\section*{Spurious screening between the periodic images of a sheet}

A plane-wave basis is periodic in all three directions, so a single sheet placed in a cell of height $L$ becomes a stack of sheets with period $L$. We treat the sheet and the stack under the following premises.

\begin{itemize}
\item Units are Gaussian, and fields are electrostatic.
\item The sheet has zero thickness and lies in vacuum in the plane $z=0$. It is treated as a continuum, for wave vectors small compared with its reciprocal lattice vectors.
\item At fixed nuclei its dipole moment per area is $\mathbf P=\chi\mathbf E$, where $\mathbf E$ is the total in-plane field. The polarisability $\chi>0$ is a length, independent of wave vector and direction. There is no polarisation along $z$.
\item Different sheets are coupled through their electrostatic field alone.
\item Charges, fields and displacements vary along the sheet as $e^{i\mathbf q\cdot\mathbf r}$ with $q=|\mathbf q|>0$, and symbols denote their amplitudes. A value at the zone centre means the limit $q\to0$.
\end{itemize}

At each prompt marked \emph{Predict}, settle on an answer before reading on.

\subsection*{Problem 1. The potential of one charge wave}

A single sheet carries the surface charge $\sigma e^{i\mathbf q\cdot\mathbf r}$. Find the potential $\phi(z)$ and the interaction kernel $V=\phi(0)/\sigma$.

\paragraph{Solution.} Poisson's equation becomes
\begin{equation}
\left(\frac{d^2}{dz^2}-q^2\right)\phi(z)=-4\pi\sigma\,\delta(z).
\label{eq:poisson}
\end{equation}

\emph{Predict: which length sets the range of the potential in the vacuum?}

The equation contains one length, $1/q$. The solution that decays on both sides is $Ce^{-q|z|}$. Its slope jumps by $-2qC$ at $z=0$, and Eq.~\eqref{eq:poisson} requires a jump of $-4\pi\sigma$. Hence
\begin{equation}
\phi(z)=\frac{2\pi\sigma}{q}\,e^{-q|z|},\qquad V_\infty(q)=\frac{2\pi}{q},
\label{eq:single}
\end{equation}
where the subscript $\infty$ marks the isolated sheet. The range $1/q$ exceeds any fixed vacuum width once $q$ is small enough.

\subsection*{Problem 2. Screening within the sheet}

Let the potential in the sheet be $V(q)$ times its total surface charge, for a given kernel $V$. Add an external charge $\sigma_{\rm ext}$ and find the dielectric function $\varepsilon$, defined by $\phi(0)=V\sigma_{\rm ext}/\varepsilon$. Evaluate it for the isolated sheet.

\paragraph{Solution.} The in-plane field is $\mathbf E=-i\mathbf q\,\phi(0)$. The induced charge is minus the divergence of the polarisation,
\begin{equation}
\sigma_{\rm ind}=-i\mathbf q\cdot\chi\mathbf E=-\chi q^2\phi(0).
\end{equation}
Inserting this in $\phi(0)=V(\sigma_{\rm ext}+\sigma_{\rm ind})$ and solving for $\phi(0)$ gives
\begin{equation}
\varepsilon(q)=1+\chi q^2V(q).
\label{eq:epsgeneral}
\end{equation}

\emph{Predict: does an isolated sheet screen a charge wave of very long wavelength?}

The induced charge carries a factor $q^2$, while the kernel $V_\infty$ grows as $1/q$. Their product vanishes at the zone centre:
\begin{equation}
\varepsilon_\infty(q)=1+2\pi\chi q=1+r_0q,\qquad r_0\equiv2\pi\chi.
\label{eq:epsiso}
\end{equation}
The screening therefore disappears for wavelengths long compared with the screening length $r_0$.

\subsection*{Problem 3. Adding the images}

Place sheets at $z=nL$ for all integers $n$. Let them be in phase, so that each carries the same amplitude $\sigma$, as a charge density with the period of the cell does. Find the potential by summing over sheets, and write it also as a sum over plane waves.

\paragraph{Solution.} For $0\le z\le L$, the sheets with $n\le0$ and those with $n\ge1$ each contribute a geometric series of ratio $e^{-qL}$. By Eq.~\eqref{eq:single},
\begin{equation}
\frac{\phi(z)}{\sigma}=\frac{2\pi}{q}\,\frac{e^{-qz}+e^{-q(L-z)}}{1-e^{-qL}}
=\frac{2\pi}{q}\,\frac{\cosh[q(z-L/2)]}{\sinh(qL/2)}.
\end{equation}
At $z=0$ this gives the in-phase kernel
\begin{equation}
V_L(q)=\frac{2\pi}{q}\coth\frac{qL}{2}.
\label{eq:VL}
\end{equation}

For the second form, expand the charge density as $\sigma\sum_n\delta(z-nL)=(\sigma/L)\sum_m e^{iG_mz}$, with $G_m=2\pi m/L$ and integer $m$. Poisson's equation multiplies each component by $4\pi/(q^2+G_m^2)$. Two periodic solutions differ by a combination of $e^{qz}$ and $e^{-qz}$, which cannot be periodic unless it vanishes. The two forms are thus equal for $0\le z\le L$:
\begin{equation}
\frac1L\sum_m\frac{4\pi\,e^{iG_mz}}{q^2+G_m^2}
=\frac{2\pi}{q}\,\frac{\cosh[q(z-L/2)]}{\sinh(qL/2)}.
\label{eq:pw}
\end{equation}

\emph{Predict: with what power of $q$ does $V_L$ diverge at the zone centre?}

In Eq.~\eqref{eq:pw} the terms with $m\ne0$ have a finite sum as $q\to0$. The divergence comes from $m=0$, so $V_L\simeq4\pi/(Lq^2)$. The images have changed the power from $1/q$ to $1/q^2$.

\subsection*{Problem 4. The dielectric function of the stack}

Find the dielectric function of the in-phase stack. Compare it with Eq.~\eqref{eq:epsiso} at general $q$ and for $qL\ll1$.

\paragraph{Solution.} When the external charge is the same on every sheet, translation by $L$ makes the induced charge the same as well. Equation~\eqref{eq:epsgeneral} then applies with the kernel \eqref{eq:VL}:
\begin{equation}
\boxed{\;\varepsilon_L(q)=1+2\pi\chi q\coth\frac{qL}{2}\;}
\label{eq:epsL}
\end{equation}
It is useful to write this as
\begin{equation}
\varepsilon_L=1+r_0Q,\qquad Q\equiv q\coth\frac{qL}{2}>q.
\label{eq:Q}
\end{equation}
The stack at wave vector $q$ screens as the isolated sheet does at the larger wave vector $Q$. Since $\coth(x/2)=1+2/(e^x-1)$, the spurious part of the screening is
\begin{equation}
\varepsilon_L-\varepsilon_\infty=\frac{4\pi\chi q}{e^{qL}-1}.
\label{eq:excess}
\end{equation}
It is positive, and for $qL\gg1$ it falls exponentially with $L$.

\emph{Predict: does the error at the zone centre also fall exponentially with $L$?}

It does not, because $qL\gg1$ fails there for every finite $L$. From $x\coth x=1+x^2/3+O(x^4)$ we obtain $Q=2/L+Lq^2/6+O(q^4)$, and so
\begin{equation}
\varepsilon_L(q)=1+\frac{4\pi\chi}{L}+\frac{\pi}{3}\chi Lq^2+O(q^4).
\label{eq:epssmall}
\end{equation}
The limit $1+4\pi\chi/L$ is the in-plane dielectric constant of a uniform medium of susceptibility $\chi/L$, which is the polarisability of one sheet spread over the cell height. The error at the zone centre thus decays as $1/L$. Moreover, Eq.~\eqref{eq:epssmall} has no term linear in $q$: the initial slope is zero for every finite $L$, whereas that of the isolated sheet is $2\pi\chi$.

\subsection*{Problem 5. Truncating the interaction}

Set the interaction of Eq.~\eqref{eq:single} to zero for $|z|>L/2$. Find its plane-wave components, and the kernel that it produces in the periodic cell.

\paragraph{Solution.} The Fourier transform of the truncated interaction along $z$ is
\begin{equation}
\begin{split}
v_c(q,G)&=\frac{4\pi}{q}\int_0^{L/2}e^{-qz}\cos(Gz)\,dz\\
&=\frac{4\pi}{q^2+G^2}\left[1-e^{-qL/2}\left(\cos\frac{GL}{2}-\frac Gq\sin\frac{GL}{2}\right)\right].
\end{split}
\end{equation}
At $G=G_m$ the sine vanishes and the cosine is $(-1)^m$, so
\begin{equation}
v_c(q,G_m)=\frac{4\pi}{q^2+G_m^2}\left[1-(-1)^me^{-qL/2}\right].
\label{eq:cut}
\end{equation}

\emph{Predict: each component still depends on $L$. Does their sum?}

The kernel is $V_c=L^{-1}\sum_mv_c(q,G_m)$. The first term in the bracket gives Eq.~\eqref{eq:pw} at $z=0$. The second involves the same equation at $z=L/2$, where $e^{iG_mz}=(-1)^m$. Therefore
\begin{equation}
V_c=\frac{2\pi}{q}\,\frac{\cosh(qL/2)-e^{-qL/2}}{\sinh(qL/2)}=\frac{2\pi}{q}.
\label{eq:Vc}
\end{equation}
The period drops out, since every image lies beyond the cutoff. By Eq.~\eqref{eq:epsgeneral}, the truncated interaction restores $\varepsilon_\infty$ at every $q>0$.

\subsection*{Problem 6. A polar phonon as the external charge}

Give the sheet two atoms per cell of area $A$, with reduced mass $\mu$ and isotropic in-plane Born charges $\pm Z$. Take their relative in-plane displacement $\mathbf u$ to obey
\begin{equation}
\mu\ddot{\mathbf u}=-\mu\omega_0^2\mathbf u+Z\mathbf E,\qquad
\mathbf P=\frac ZA\mathbf u+\chi\mathbf E.
\label{eq:motion}
\end{equation}
In this model the short-range frequency $\omega_0$ is independent of $\mathbf q$ and of the direction of $\mathbf u$, and there is no coupling to acoustic modes. Find $\Delta\equiv\omega_{\rm LO}^2-\omega_{\rm TO}^2$, where LO and TO denote the longitudinal and transverse optical modes.

\paragraph{Solution.} The displacement creates the surface charge $-i(Z/A)\,\mathbf q\cdot\mathbf u$, which takes the part of $\sigma_{\rm ext}$ in Problem 2.

\emph{Predict: which of the two modes is affected by the images?}

For $\mathbf u\perp\mathbf q$ there is no charge and hence no field, so $\omega_{\rm TO}=\omega_0$ with or without images. For $\mathbf u\parallel\mathbf q$ the screened potential is $\phi(0)=-iqZuV/(A\varepsilon)$, and the field along $\mathbf q$ is
\begin{equation}
E=-iq\phi(0)=-\frac{Z}{A}\,\frac{q^2V}{\varepsilon}\,u.
\end{equation}
This field opposes the displacement. With $u\propto e^{-i\omega t}$, Eq.~\eqref{eq:motion} gives
\begin{equation}
\Delta=\frac{Z^2}{A\mu}\,\frac{q^2V(q)}{\varepsilon(q)}.
\label{eq:Delta}
\end{equation}
Now $q^2V_\infty=2\pi q$ and $q^2V_L=2\pi Q$. The isolated sheet and the stack therefore have
\begin{equation}
\Delta_\infty=\frac{Sq}{1+r_0q},\qquad
\Delta_L=\frac{SQ}{1+r_0Q},\qquad
S\equiv\frac{2\pi Z^2}{A\mu}.
\label{eq:both}
\end{equation}

\subsection*{Problem 7. The LO branch at the zone centre}

Decide whether the images raise or lower the LO frequency, and find the behaviour of both expressions in Eq.~\eqref{eq:both} at small $q$.

\paragraph{Solution.} The images enter Eq.~\eqref{eq:Delta} twice: they enlarge the kernel in the numerator and the dielectric function in the denominator.

\emph{Predict: which of the two effects wins?}

The function $Sx/(1+r_0x)$ has the positive derivative $S/(1+r_0x)^2$, and $Q>q$. Hence $\Delta_L>\Delta_\infty$. The images raise the LO frequency, and their screening offsets part of the rise.

For the isolated sheet, $\Delta_\infty=Sq+O(q^2)$, and taking the square root gives
\begin{equation}
\omega_{\rm LO}=\omega_0+\frac{S}{2\omega_0}\,q+O(q^2).
\label{eq:slope}
\end{equation}
The two modes are degenerate at the zone centre, and the LO branch leaves it with a finite slope. For the stack, the expansion of $Q$ from Problem 4 gives
\begin{equation}
\Delta_L=\frac{2S}{L+2r_0}+\frac{SL^3}{6(L+2r_0)^2}\,q^2+O(q^4).
\label{eq:gap}
\end{equation}
Here the LO branch starts with zero slope, a finite distance above the TO branch. The constant term can be written
\begin{equation}
\Delta_L(0)=\frac{4\pi Z^2}{\mu AL\,\varepsilon_L(0)},\qquad
\varepsilon_L(0)=1+\frac{4\pi\chi}{L}.
\end{equation}
It depends on the cell volume $AL$ and on the spurious dielectric constant, so it is a property of the supercell. Because $Q\to2/L$, it equals $\Delta_\infty$ at $q=2/L$.

\subsection*{Problem 8. How much vacuum is needed?}

Without truncation, find the smallest $L$ for which the relative error of $\Delta$ at a given $q$ does not exceed a tolerance $\eta>0$. Take $\eta r_0q<1$.

\paragraph{Solution.} Dividing the two expressions in Eq.~\eqref{eq:both} gives
\begin{equation}
\frac{\Delta_L}{\Delta_\infty}-1
=\frac{\coth(qL/2)-1}{1+r_0q\coth(qL/2)}
=\frac{2}{(1+r_0q)e^{qL}-(1-r_0q)}.
\label{eq:error}
\end{equation}

\emph{Predict: can one cell height meet the tolerance for all $q$?}

The error decreases monotonically with $L$. Setting it equal to $\eta$ and solving for $e^{qL}$ yields
\begin{equation}
L_{\min}=\frac1q\,\ln\frac{2/\eta+1-r_0q}{1+r_0q},
\label{eq:Lmin}
\end{equation}
which is positive for $\eta r_0q<1$. As $q\to0$, the product $qL_{\min}$ tends to $\ln(1+2/\eta)$. The required height diverges as $1/q$, so no fixed cell meets the tolerance all the way to the zone centre.

\subsection*{Problem 9. A model of the h-BN monolayer}

Model a monolayer of hexagonal boron nitride as a honeycomb lattice with one boron atom (10.81 amu) and one nitrogen atom (14.01 amu) per cell. The following are assumed parameters, and all results below belong to this model: lattice constant $a$ = 2.5 \AA, Born charge $Z$ = 2.7 elementary charges, polarisability $\chi$ = 1.0 \AA, and $\hbar\omega_0$ = 170 meV. Define the LO--TO splitting as the energy $D=\hbar(\omega_{\rm LO}-\omega_{\rm TO})$.

(a) Compare $\varepsilon$ and $D$ near the zone centre for the isolated sheet and for a cell with $L$ = 20 \AA.

(b) Find the zone-centre splitting when the cell height is doubled, and doubled again. What height brings it down to 1 meV?

(c) What height gives $\Delta$ within the relative tolerance $\eta$ = 0.01 at $q$ = 0.02 \AA$^{-1}$, and what does truncation achieve in the original cell?

\paragraph{Solution.} The cell area is $A=\sqrt3\,a^2/2$ = 5.41 \AA$^2$, the reduced mass is $\mu$ = 6.10 amu, and the screening length is $r_0$ = 6.28 \AA. In Gaussian units the square of the elementary charge is 14.4 eV\,\AA, so $\hbar^2S$ = 0.0835 eV$^2$\,\AA. The splitting follows from Eq.~\eqref{eq:both} through
\begin{equation}
D=\sqrt{(\hbar\omega_0)^2+\hbar^2\Delta}-\hbar\omega_0.
\label{eq:D}
\end{equation}

(a) By Eq.~\eqref{eq:slope}, the splitting of the isolated sheet rises from zero with the slope $\hbar S/(2\omega_0)$ = 246 meV\,\AA.

\emph{Predict: at which wave vector does the isolated sheet reach the splitting that the stack already has at the zone centre?}

By Problem 7 it does so at $q=2/L$, here 0.1 \AA$^{-1}$. Equations~\eqref{eq:epsiso}, \eqref{eq:epsL}, \eqref{eq:both} and \eqref{eq:D} give the full comparison:

\begin{center}
\begin{tabular}{cccccc}
\hline
$q$ (\AA$^{-1}$) & $qL$ & $\varepsilon_\infty$ & $\varepsilon_L$ & $D_\infty$ (meV) & $D_L$ (meV)\\
\hline
$\to0$ & 0 & 1 & 1.628 & 0 & 14.46\\
0.005 & 0.1 & 1.031 & 1.629 & 1.19 & 14.47\\
0.02 & 0.4 & 1.126 & 1.637 & 4.31 & 14.58\\
0.05 & 1.0 & 1.314 & 1.680 & 9.10 & 15.14\\
0.1 & 2.0 & 1.628 & 1.825 & 14.46 & 16.83\\
0.2 & 4.0 & 2.257 & 2.304 & 20.52 & 20.84\\
\hline
\end{tabular}
\end{center}

At $q$ = 0.005 \AA$^{-1}$ the stack overstates the splitting more than tenfold, while at $q$ = 0.2 \AA$^{-1}$ the excess is 1.5 per cent. The two effects of Problem 7 can be separated at $q$ = 0.02 \AA$^{-1}$. There the images multiply the kernel by 5.07 and the dielectric function by 1.45, so they multiply $\Delta$ by the quotient, 3.48.

(b) \emph{Predict: does doubling the cell height halve the false splitting?}

It falls by less than half, because the denominator in Eq.~\eqref{eq:gap} is $L+2r_0$: added vacuum also weakens the spurious screening. For $L$ = 40 \AA\ we find $\varepsilon_L(0)$ = 1.314 and $D_L(0)$ = 9.10 meV. For $L$ = 80 \AA\ the values are 1.157 and 5.22 meV. To reach a target splitting $D_*$, use $\hbar^2\Delta=D_*(2\hbar\omega_0+D_*)$ from Eq.~\eqref{eq:D} in Eq.~\eqref{eq:gap} at $q\to0$:
\begin{equation}
L=\frac{2\hbar^2S}{D_*(2\hbar\omega_0+D_*)}-2r_0.
\end{equation}
For $D_*$ = 1 meV this is 477 \AA, more than twenty times the original height. The LO branch in that cell still starts with zero slope.

The wave vector $q$ runs in the figure from the zone centre to 0.2 \AA$^{-1}$, and the curves show the splitting $D$ of the model monolayer, isolated and in cells with $L$ = 20, 40 and 80 \AA. The splitting of the isolated sheet rises linearly from zero, whereas that of each stack starts flat at a finite value and approaches the isolated curve from above once $qL\gg1$. Added vacuum lowers the false zone-centre splitting and confines the error to smaller $q$, but does not remove it.

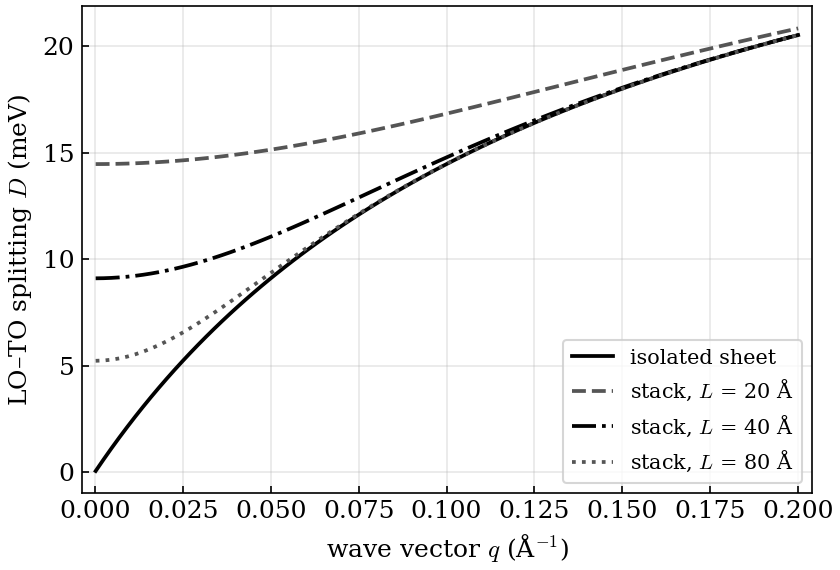

(c) Equation~\eqref{eq:Lmin} gives $L_{\min}$ = 259 \AA, more than ten times the original height. With the truncated components of Eq.~\eqref{eq:cut}, the kernel is $2\pi/q$ by Eq.~\eqref{eq:Vc}, and the original cell of 20 \AA\ reproduces the columns $\varepsilon_\infty$ and $D_\infty$. The false zone-centre splitting of 14.46 meV disappears, and the LO branch of the model monolayer leaves the TO branch with the slope 246 meV\,\AA.